\section*{Gaussian noise with memory: the Novikov--Furutsu theorem and the linear equation}

A resistive metal line charges a gate capacitor while its source voltage fluctuates with a finite correlation time. The distribution of the gate voltage follows from an identity for Gaussian averages. This tutorial proves the identity, uses it to obtain the white-noise Fokker--Planck equation, and then solves the linear equation for noise of any correlation time.

\subsection*{1. Premises and conventions}

The variable $x(t)$ obeys
\begin{equation}
\frac{dx}{dt}=f(x)+g(x)\,\xi(t),\qquad x(0)=x_0 ,
\label{eq:langevin}
\end{equation}
with a fixed initial value $x_0$. The premises are:
\begin{itemize}
\item The noise $\xi$ is Gaussian with continuous paths, $\langle\xi(t)\rangle=0$ and $\langle\xi(t)\xi(s)\rangle=C(t,s)$. Its covariance matrix at any finite set of distinct times is positive definite.
\item The functions $f$ and $g$ are twice continuously differentiable, and $g$ lies between two positive bounds.
\item The function $m(x)=g\,(f/g)'=f'-fg'/g$ satisfies $|m(x)|\le M$ for some constant $M$.
\end{itemize}
Angle brackets denote the average over the noise, and a prime denotes the derivative of a function with respect to its argument. The functional derivative $\delta F/\delta\xi(s)$ is defined by the first-order change of $F$ under a small change $\delta\xi$ of the noise:
\begin{equation}
\delta F=\int_0^t\frac{\delta F}{\delta\xi(s)}\,\delta\xi(s)\,ds .
\label{eq:fd}
\end{equation}

\subsection*{2. The Novikov--Furutsu theorem}

Sample the noise at $t_j=j\Delta$, $j=1,\dots,N$, with $N\Delta=t$, and write $\xi_j=\xi(t_j)$ and $C_{ij}=C(t_i,t_j)$. The joint density of the samples is
\begin{equation}
p(\xi_1,\dots,\xi_N)=\mathcal N\exp\Big(-\tfrac12\sum_{i,j}\xi_i\,(C^{-1})_{ij}\,\xi_j\Big),
\end{equation}
where $\mathcal N$ normalises it. Since $C^{-1}$ is symmetric, differentiation gives
\begin{equation}
\frac{\partial p}{\partial\xi_j}=-\sum_l (C^{-1})_{jl}\,\xi_l\,p .
\end{equation}
Multiply by $C_{ij}$ and sum over $j$. The product of $C$ and $C^{-1}$ is the unit matrix, so
\begin{equation}
\xi_i\,p=-\sum_j C_{ij}\frac{\partial p}{\partial\xi_j}.
\end{equation}
Let $F_N$ be a differentiable function of the samples which, with its derivatives, grows no faster than a polynomial. Multiply by $F_N$, integrate over all samples, and integrate by parts. The boundary terms vanish because $p$ decays as a Gaussian:
\begin{equation}
\langle\xi_iF_N\rangle=\sum_jC_{ij}\Big\langle\frac{\partial F_N}{\partial\xi_j}\Big\rangle .
\label{eq:discrete}
\end{equation}
On the grid the integral in \eqref{eq:fd} is a sum with weight $\Delta$, so $\partial F_N/\partial\xi_j$ corresponds to $\Delta\,\delta F/\delta\xi(t_j)$. Let $F$ be a functional for which $F_N$, these derivatives and their averages converge as $\Delta\to0$. Setting $i=N$ in \eqref{eq:discrete} then yields
\begin{equation}
\boxed{\;\langle\xi(t)F[\xi]\rangle=\int_0^tC(t,s)\Big\langle\frac{\delta F}{\delta\xi(s)}\Big\rangle ds\;}
\label{eq:nf}
\end{equation}
for a functional $F$ of the noise on $[0,t]$.

\subsection*{3. How the solution responds to the noise}

To use \eqref{eq:nf} with $F$ a function of $x(t)$, we need $\delta x(t)/\delta\xi(s)$. Introduce a variable $y=Y(x)$ with $Y'(x)=1/g(x)$. Because the paths of $\xi$ are continuous, the ordinary chain rule applies to \eqref{eq:langevin}:
\begin{equation}
\frac{dy}{dt}=h(y)+\xi(t),\qquad h(y)=\frac{f(x)}{g(x)} .
\end{equation}
The noise now has a constant coefficient. Since $dx/dy=g$, the slope of $h$ is $dh/dy=g\,(f/g)'=m(x)$. A small change $\delta\xi$ changes $y$ according to
\begin{equation}
\frac{d\,\delta y}{dt}=m(x(t))\,\delta y+\delta\xi(t),\qquad\delta y(0)=0 ,
\end{equation}
and an integrating factor solves this linear equation:
\begin{equation}
\delta y(t)=\int_0^t E(t,s)\,\delta\xi(s)\,ds,\qquad
E(t,s)=\exp\Big(\int_s^t m(x(r))\,dr\Big).
\end{equation}
With $\delta x=g\,\delta y$, comparison with \eqref{eq:fd} gives
\begin{equation}
\frac{\delta x(t)}{\delta\xi(s)}=g(x(t))\,E(t,s),\qquad 0\le s\le t .
\label{eq:response}
\end{equation}

Now take a smooth test function $\varphi(x)$ that vanishes outside a finite interval. The chain rule and \eqref{eq:langevin} give
\begin{equation}
\frac{d}{dt}\langle\varphi(x)\rangle=\langle f\varphi'\rangle+\langle\xi(t)\,g\varphi'\rangle .
\end{equation}
Apply \eqref{eq:nf} to the last average, with $F=g\varphi'$ evaluated at $x(t)$. By \eqref{eq:response},
\begin{equation}
\frac{d}{dt}\langle\varphi(x)\rangle=\langle f\varphi'\rangle+\int_0^tC(t,s)\,\big\langle G(x(t))\,E(t,s)\big\rangle ds,\qquad G=g\,(g\varphi')' .
\label{eq:master}
\end{equation}
For general $f$ and $g$ the factor $E$ depends on the whole path between $s$ and $t$, so \eqref{eq:master} is not a closed equation for the density of $x(t)$. It closes in the two cases treated next.

\subsection*{4. First case: the white-noise limit}

Take Ornstein--Uhlenbeck noise of correlation time $\tau$,
\begin{equation}
C(t,s)=\frac{D}{\tau}\,e^{-|t-s|/\tau},
\label{eq:ou}
\end{equation}
whose integral over all time differences is $2D$. As $\tau\to0$ it tends to $2D\,\delta(t-s)$. The bound on $m$ gives $|E(t,s)-1|\le e^{M(t-s)}-1$. Hence, for $M\tau<1$, replacing $E$ by 1 in \eqref{eq:master} causes an error of at most
\begin{equation}
\max|G|\int_0^\infty\frac D\tau e^{-u/\tau}\big(e^{Mu}-1\big)du=\max|G|\;\frac{DM\tau}{1-M\tau},
\end{equation}
which vanishes as $\tau\to0$. The remaining weight is
\begin{equation}
\int_0^tC(t,s)\,ds=D\big(1-e^{-t/\tau}\big)\;\to\;D .
\end{equation}
The limit is $D$, half of $2D$, because the integral covers one side of the symmetric correlation peak.

Assume that the density of $x(t)$ converges weakly to a smooth density $P(x,t)$ as $\tau\to0$. Integrating \eqref{eq:master} over time, taking the limit and differentiating again gives
\begin{equation}
\frac{d}{dt}\int\varphi P\,dx=\int\big[f\varphi'+D\,g\,(g\varphi')'\big]P\,dx .
\end{equation}
Integrate the first term by parts once and the second twice. Boundary terms vanish because $\varphi$ does. As $\varphi$ is arbitrary,
\begin{equation}
\boxed{\;\frac{\partial P}{\partial t}=-\frac{\partial}{\partial x}(fP)+D\frac{\partial}{\partial x}\Big[g\frac{\partial}{\partial x}(gP)\Big]\;}
\label{eq:strat}
\end{equation}
This is the Stratonovich Fokker--Planck equation. Moving all derivatives to the left turns it into
\begin{equation}
\frac{\partial P}{\partial t}=-\frac{\partial}{\partial x}\big[(f+D\,gg')P\big]+D\frac{\partial^2}{\partial x^2}(g^2P),
\end{equation}
which displays the noise-induced drift $D\,gg'$.

\subsection*{5. Second case: linear equation, any correlation time}

Now let $f=-kx$ with $k>0$ and $g=1$, and let the noise be stationary, $C(t,s)=C(t-s)$:
\begin{equation}
\frac{dx}{dt}=-kx+\xi(t).
\label{eq:linear}
\end{equation}
Then $m=-k$ for every path, and $E(t,s)=e^{-k(t-s)}$ is no longer random. It leaves the average in \eqref{eq:master}. With $G=\varphi''$ and the substitution $u=t-s$,
\begin{equation}
\frac{d}{dt}\langle\varphi\rangle=-k\langle x\varphi'\rangle+\mathcal D(t)\langle\varphi''\rangle,\qquad
\mathcal D(t)=\int_0^tC(u)\,e^{-ku}\,du .
\label{eq:Dt}
\end{equation}
The solution of \eqref{eq:linear} is a linear functional of Gaussian noise, so $x(t)$ has a Gaussian density for $t>0$. Integrating by parts as before gives
\begin{equation}
\boxed{\;\frac{\partial P}{\partial t}=k\frac{\partial}{\partial x}(xP)+\mathcal D(t)\frac{\partial^2P}{\partial x^2}\;}
\label{eq:exact}
\end{equation}
No expansion in the correlation time was made.

The mean is $\langle x\rangle=x_0e^{-kt}$. For the second moment, apply \eqref{eq:nf} to $F=x(t)$, which gives $\langle\xi(t)x(t)\rangle=\mathcal D(t)$. Therefore
\begin{equation}
\frac{d}{dt}\langle x^2\rangle=-2k\langle x^2\rangle+2\mathcal D(t).
\end{equation}
Subtracting the equation $d\langle x\rangle^2/dt=-2k\langle x\rangle^2$ shows that the variance $\sigma^2=\langle x^2\rangle-\langle x\rangle^2$ obeys
\begin{equation}
\frac{d\sigma^2}{dt}=-2k\sigma^2+2\mathcal D(t),\qquad\sigma^2(0)=0 .
\label{eq:var}
\end{equation}

For the Ornstein--Uhlenbeck noise \eqref{eq:ou}, the integral in \eqref{eq:Dt} is elementary:
\begin{equation}
\mathcal D(t)=\frac{D}{1+k\tau}\Big[1-e^{-(k+1/\tau)t}\Big].
\end{equation}
Inserting this in $\sigma^2(t)=2\int_0^te^{-2k(t-s)}\mathcal D(s)\,ds$, the solution of \eqref{eq:var}, gives for $k\tau\ne1$
\begin{equation}
\sigma^2(t)=\frac{2D}{1+k\tau}\left[\frac{1-e^{-2kt}}{2k}-\frac{\tau\big(e^{-(k+1/\tau)t}-e^{-2kt}\big)}{k\tau-1}\right].
\label{eq:sigmat}
\end{equation}
As $t\to\infty$ the exponentials and the mean vanish, which leaves
\begin{equation}
\boxed{\;\langle x^2\rangle=\frac{D}{k(1+k\tau)}\;}
\label{eq:stat}
\end{equation}
White noise with the same $D$ gives $D/k$, the value of \eqref{eq:stat} at $\tau=0$. At fixed $D$, a finite correlation time thus lowers the variance by the factor $1+k\tau$.

Equation \eqref{eq:exact} determines the density at one time. It does not make $x(t)$ a Markov process. In the stationary state the correlation $\langle x(t+r)x(t)\rangle$ has the slope $\langle\dot x x\rangle=\tfrac12\,d\langle x^2\rangle/dt=0$ at $r=0^+$. A Markov process with drift $-kx$ would have the correlation $\langle x^2\rangle e^{-kr}$, with slope $-k\langle x^2\rangle$.

\subsection*{6. Numerical illustration: a gate capacitor behind a metal line}

A model metal line of resistance $R$ connects a noisy source $u(t)$ to a gate capacitor $C_{\mathrm g}$. In this model $u$ is the sole noise source, and the capacitor is an ideal parallel-plate one. Kirchhoff's laws for the gate voltage $V$ give
\begin{equation}
RC_{\mathrm g}\frac{dV}{dt}=u(t)-V .
\end{equation}
This is \eqref{eq:linear} with $x=V$, $k=1/(RC_{\mathrm g})$ and $\xi=ku$. The source is filtered Gaussian noise with zero mean and correlation $u_{\mathrm{rms}}^2e^{-|t-s|/\tau}$. The correlation of $\xi$ is $k^2$ times this, so comparison with \eqref{eq:ou} yields $D=k^2u_{\mathrm{rms}}^2\tau$. Equation \eqref{eq:stat} becomes
\begin{equation}
V_{\mathrm{rms}}=u_{\mathrm{rms}}\sqrt{\frac{k\tau}{1+k\tau}} .
\end{equation}

The gate is a square of side 2000 nm on an oxide 2 nm thick, with an assumed relative permittivity of 4. The line has an assumed resistance of 1500 $\Omega$. With $C_{\mathrm g}$ equal to permittivity times area over thickness, the charging time is $1/k=RC_{\mathrm g}=$ 106 ps. The source has $u_{\mathrm{rms}}=$ 20 mV and $\tau=$ 50 ps, so $k\tau=$ 0.471.

The exact stationary rms gate voltage levels off towards $u_{\mathrm{rms}}$ at long correlation times, while the white-noise value $\sqrt{D/k}$ keeps rising. Both are plotted against $\tau$ at fixed $u_{\mathrm{rms}}=$ 20 mV and $1/k=$ 106 ps, with $D=k^2u_{\mathrm{rms}}^2\tau$ at each point. The curves merge for $\tau\ll1/k$, where the white-noise approximation holds.

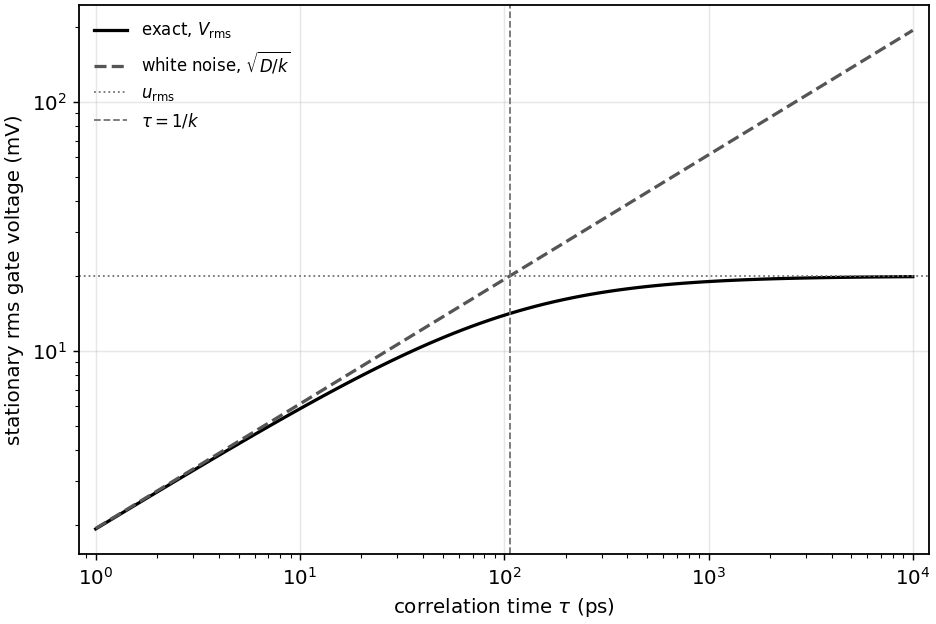

The gate starts at $V(0)=0$, so its mean voltage stays zero. The results are:
\begin{itemize}
\item After 100 ps, \eqref{eq:sigmat} gives an rms gate voltage of 9.27 mV.
\item In the stationary state, $V_{\mathrm{rms}}=$ 11.3 mV.
\item White noise with the same $D$ would give $\sqrt{D/k}=$ 13.7 mV, which is too large by the factor $\sqrt{1+k\tau}=$ 1.21.
\end{itemize}